# Limiting current of a concentrated lithium electrolyte with faradaic convection

## Problem

A planar symmetric cell has two lithium electrodes separated by a liquid layer of LiFSI in dimethoxyethane. The mean salt concentration is 3 mol/L. The salt dissociates into Li⁺ and FSI⁻. No transport or volume data of the real solution are used: the last three entries of the table are assumed parameters of a model electrolyte, and the numerical results belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| mean salt concentration | $\langle c\rangle$ | 3000 mol/m³ | given |
| electrode gap | $L$ | 0.1 mm | given |
| salt diffusivity, volume-average frame | $D$ | 10⁻¹⁰ m²/s | assumed |
| cation transference number, solvent frame | $t_+^0$ | 0.4 | assumed |
| partial molar volume of the salt | $V_e$ | 100 cm³/mol | assumed |

Find the steady limiting current density $i_{\lim}$, the volume-average velocity and the salt concentration at the anode at this limit. Compare $i_{\lim}$ with the value for $V_e\to 0$ and with the first-order correction in $\langle c\rangle V_e$.

**Premises.** Transport is isothermal and one-dimensional, without forced or buoyant flow. $D$, $t_+^0$ and all partial molar volumes are constant. The liquid is electroneutral and the salt stays dissolved. The electrode reaction is Li ⇌ Li⁺ + e⁻, and the metal surfaces stay flat and dense.

**Conventions.** The coordinate $x$ runs from the anode surface, $x=0$, where lithium dissolves, to the cathode surface, $x=L$, where it deposits. The current density $i$ is positive in this direction. Fluxes $N$ and velocities are measured relative to the electrode surfaces. The limiting current density is the value of $i$ at which the steady concentration at the cathode reaches zero.

## Solution

### Result

Define

$$y=\langle c\rangle V_e,\qquad P=\frac{(1-t_+^0)\,i\,V_eL}{FD}.$$

At the limiting current, $P$ is the positive root of

$$1-y=\frac{1-e^{-P}}{P},\qquad 0<y<1, \tag{1}$$

and the current density is

$$i_{\lim}=\frac{FD\,P}{(1-t_+^0)V_eL}
=\frac{2FD\langle c\rangle}{(1-t_+^0)L}\left[1+\frac{2}{3}y+O(y^2)\right]. \tag{2}$$

For the model cell, $i_{\lim}$ = 1220 A/m².

### Proof

**1. Flux laws.** Let $c_0$, $V_0$ and $v_0$ be the concentration, partial molar volume and velocity of the solvent. Constant partial molar volumes give $c_0V_0+cV_e=1$.

At zero current both ions have the same flux $N$, and the volume-average velocity is $v=(1-cV_e)v_0+V_eN$. The diffusivity is defined by $N=-D\,dc/dx+cv$. Elimination of $v$ gives

$$N=cv_0-\frac{D}{1-cV_e}\frac{dc}{dx}.$$

The linear transport laws add the migration terms, with $t_+^0$ defined relative to the solvent:

$$N_+=N+\frac{t_+^0 i}{F},\qquad N_-=N-\frac{(1-t_+^0)i}{F}, \tag{3}$$

where $N$ now denotes the expression above at the actual $v_0$ and $dc/dx$.

**2. Volume-average velocity.** The division of $V_e$ between the ions is a convention. Choose $V_+=(1-t_+^0)V_e$ and $V_-=t_+^0V_e$. The migration terms then cancel in $V_+N_++V_-N_-$, so that $v=(1-cV_e)v_0+V_eN$ holds with current too. The anion flux becomes

$$N_-=-D\frac{dc}{dx}-\frac{(1-t_+^0)i}{F}+cv. \tag{4}$$

**3. Steady state.** Dissolution and deposition move both metal surfaces toward negative $x$ at the same speed, so $L$ is constant. Neither solvent nor anions cross the surfaces. In the steady state, therefore, $N_0=0$, $N_-=0$ and $N_+=i/F$ throughout the gap. Hence

$$v=V_+N_+=\frac{(1-t_+^0)V_e\,i}{F}. \tag{5}$$

This is the faradaic convection, directed toward the cathode. Inserting it into (4) with $N_-=0$ gives

$$D\frac{dc}{dx}=-\frac{(1-t_+^0)i}{F}\,(1-cV_e). \tag{6}$$

Equation (3) with $v_0=0$ and $N_-=0$ gives the same equation, so the concentration profile does not depend on how $V_e$ is divided between the ions.

**4. Profile and limit.** Integration of (6) gives $1-cV_e=A\,e^{Px/L}$. The anions are conserved and $L$ is constant, so $\langle c\rangle$ keeps its initial value. This fixes $A=(1-y)P/(e^P-1)$ and yields

$$c(L)V_e=1-(1-y)\frac{P}{1-e^{-P}}.$$

Since $(1-e^{-P})/P=\int_0^1e^{-Pz}\,dz$ falls steadily from 1 to 0 as $P$ grows from 0 to infinity, $c(L)$ falls as the current rises and vanishes at one positive $P$. That condition is (1), and the definition of $P$ gives the first form of (2). At the limit,

$$c(x)=\frac{1-e^{-P(1-x/L)}}{V_e},\qquad c(0)=\frac{1-e^{-P}}{V_e}. \tag{7}$$

**5. Small $y$.** Expansion of (1) gives $y=P/2-P^2/6+O(P^3)$. Its inversion is $P=2y+\tfrac43y^2+O(y^3)$, which gives the second form of (2). For $V_e\to0$ the bracket becomes 1.

**6. Closed form of the root.** With $r=1-y$ and $w=P-1/r$, equation (1) becomes $we^w=-e^{-1/r}/r$. The root $w=-1/r<-1$ belongs to $P=0$. The other root lies on the principal branch $W_0$ of the Lambert function, so

$$P=\frac1r+W_0\!\left(-\frac{e^{-1/r}}{r}\right). \tag{8}$$

### Numerical evaluation

**Volume fraction of salt.** $y=\langle c\rangle V_e$ = (3000 mol/m³) × (1.00 × 10⁻⁴ m³/mol) = 0.300.

**Root.** Equation (8) with $r$ = 0.700 gives $P$ = 0.761.

**Limiting current density.** The first form of (2) has

- numerator $FDP$ = (96485 C/mol) × (10⁻¹⁰ m²/s) × 0.761 = 7.35 × 10⁻⁶ A m²/mol;
- denominator $(1-t_+^0)V_eL$ = 0.600 × (1.00 × 10⁻⁴ m³/mol) × (1.00 × 10⁻⁴ m) = 6.00 × 10⁻⁹ m⁴/mol.

Their ratio is $i_{\lim}$ = **1220 A/m²**.

**Volume-average velocity.** Equation (5) and the definition of $P$ give $v=PD/L$ = 0.761 × (10⁻¹⁰ m²/s) / (1.00 × 10⁻⁴ m) = **761 nm/s**, toward the cathode.

**Anode concentration.** Equation (7) gives $c(0)$ = (1 − 0.467) / (1.00 × 10⁻⁴ m³/mol) = **5330 mol/m³**.

**Comparison.**

| Expression | Limiting current density (A/m²) |
|---|---|
| $V_e\to0$: $2FD\langle c\rangle/[(1-t_+^0)L]$ | 965 |
| first order: the same times $1+2y/3$ | 1160 |
| root of (1) | 1220 |

In this model the finite salt volume raises the limiting current density by 26.9 % above its value for $V_e\to0$. The first-order formula lies 5.44 % below the result from the root of (1).

The three expressions nearly coincide at low mean concentration and separate as it rises, with the root of (1) giving the highest limiting current density and $V_e\to0$ the lowest. They are plotted against $\langle c\rangle$ at fixed $L$ = 0.1 mm, $D$ = 10⁻¹⁰ m²/s, $t_+^0$ = 0.4 and $V_e$ = 100 cm³/mol; the vertical line marks the model cell.

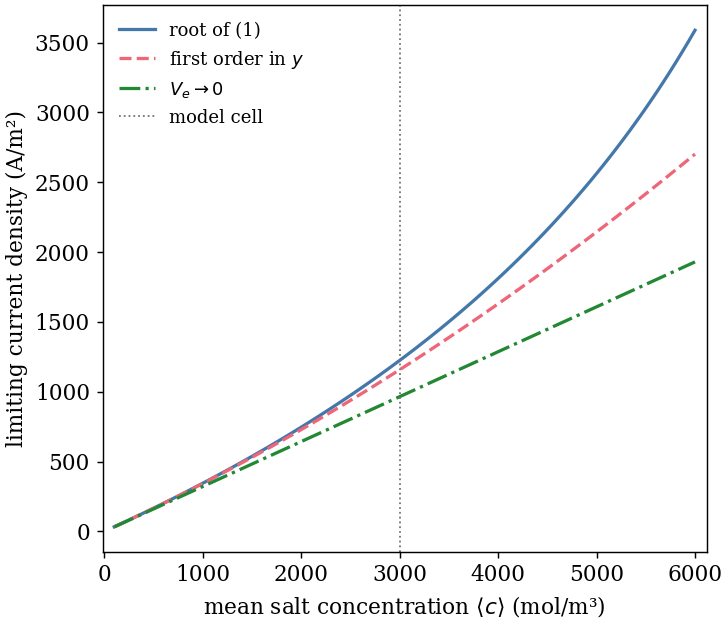

